# A Contact Term from Zero Times Infinity

We take two states of hydrogen, $2p$ and $3d$, in the nonrelativistic model with a fixed point nucleus. Near the origin their radial functions start as $u_1\approx c_1r^2$ and $u_2\approx c_2r^3$, and $\langle r^p\rangle$ means $\int_0^\infty u_1\,r^p\,u_2\,dr$. Integrals with different powers are tied together by an exact relation:

$$D_k\langle r^{k-3}\rangle+\text{(other terms)}=0 .$$

The other terms contain $r^{k-2}$, $r^{k-1}$ and $r^{k+1}$. The coefficient $D_k$ depends only on $k$ and the two angular momenta. In the range drawn here, the relation holds to the right of the dotted line. We want to know what happens as we walk up to that line.

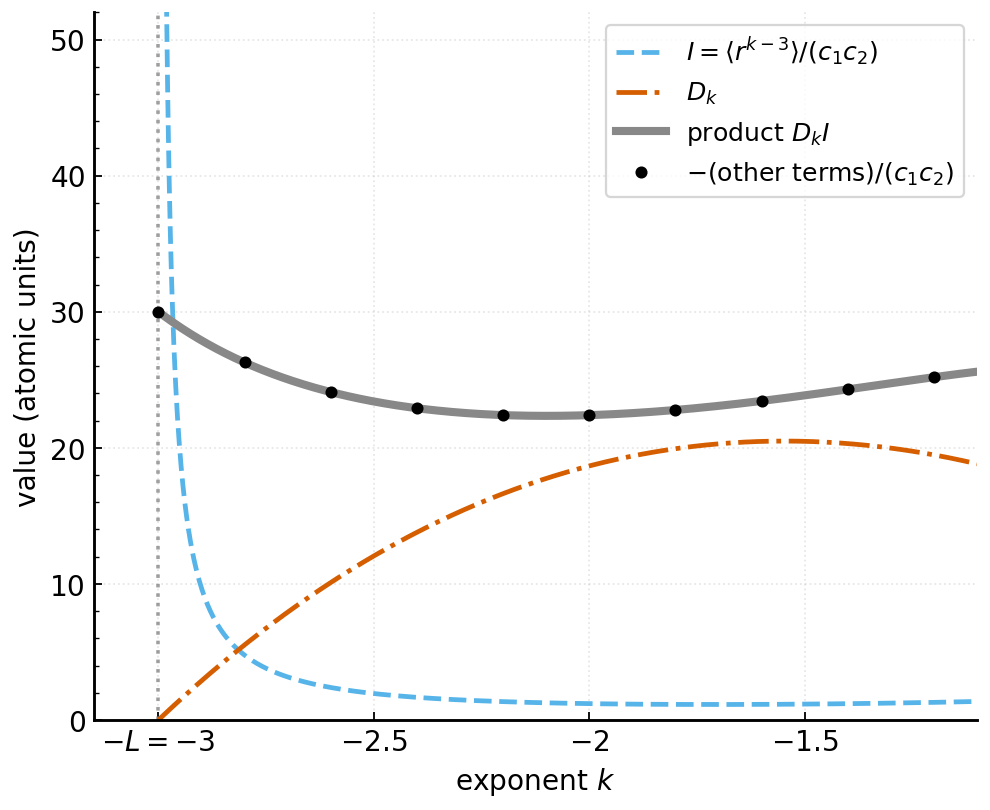

Start with the dashed blue curve, the integral with $c_1c_2$ divided out. For these two states it is

$$I=\int_0^\infty r^{k+2}e^{-5r/6}\,dr .$$

Follow it to the left. Close to the origin the exponential is nearly 1, and the power alone gives $\int_0^1 r^{k+2}dr=1/(k+3)$. Test that at $k=-2.8$: the estimate is 5, and the blue curve passes just below it. At the dotted line the integral diverges.

Now the orange curve, the coefficient. It goes to zero exactly where blue goes to infinity. What matters is how steeply it arrives. Draw a straight line from its foot to the point at $k=-2.5$: it rises by 12 over a distance of 0.5, a slope of 24. Shorten the line to end at $k=-2.8$, where orange stands at about 5.5, and the slope is already near 28. The curve is still steeper at its foot.

Multiply the two. Where blue and orange cross, both are slightly above 5, so their product must be slightly above 25. Go straight up from the crossing and you meet the grey curve there. Now follow grey to the dotted line. Since blue grows as $1/(k+3)$, the product tends to the slope of orange at its foot. Read that limiting slope off the vertical axis, as the height at which grey ends.

Where in the atom does this number come from? Take the pure power integral from 0 to 1 bohr and ask how far out you must go to collect half of it. The answer is $r=2^{-1/(k+3)}$ bohr. At $k=-2$ that is half a bohr. At $k=-2.8$ it is $1/32$ bohr, and at $k=-2.9$ about a thousandth. The weight $(k+3)\,r^{k+2}$ keeps unit area on this interval while it collapses onto the nucleus. It becomes a one-sided delta function. In the limit the product knows nothing about the atom at large except the two starting coefficients $c_1$ and $c_2$. That is why we call it a contact term, although a $p$ and a $d$ wavefunction both vanish at the nucleus.

Last, the black dots. They are the other three terms, added up with their sign reversed and divided by $c_1c_2$. To the right of the dotted line they sit on grey, as the relation demands. Look at the leftmost dot, on the line itself. Blue has no value there, but the three integrals behind this dot all converge, so it is an ordinary finite number. It sits where grey was heading.

So at $k=-3$ we may not strike out the first term because its coefficient is zero. That would require the leftmost dot to lie on the horizontal axis. The term must be replaced by its limit, which for angular momenta $l_1$ and $l_2$ is

$$2(2l_1+1)(2l_2+1)\,c_1c_2 .$$

Put in $l_1=1$ and $l_2=2$, divide by $c_1c_2$, and compare with the height you read at the dotted line.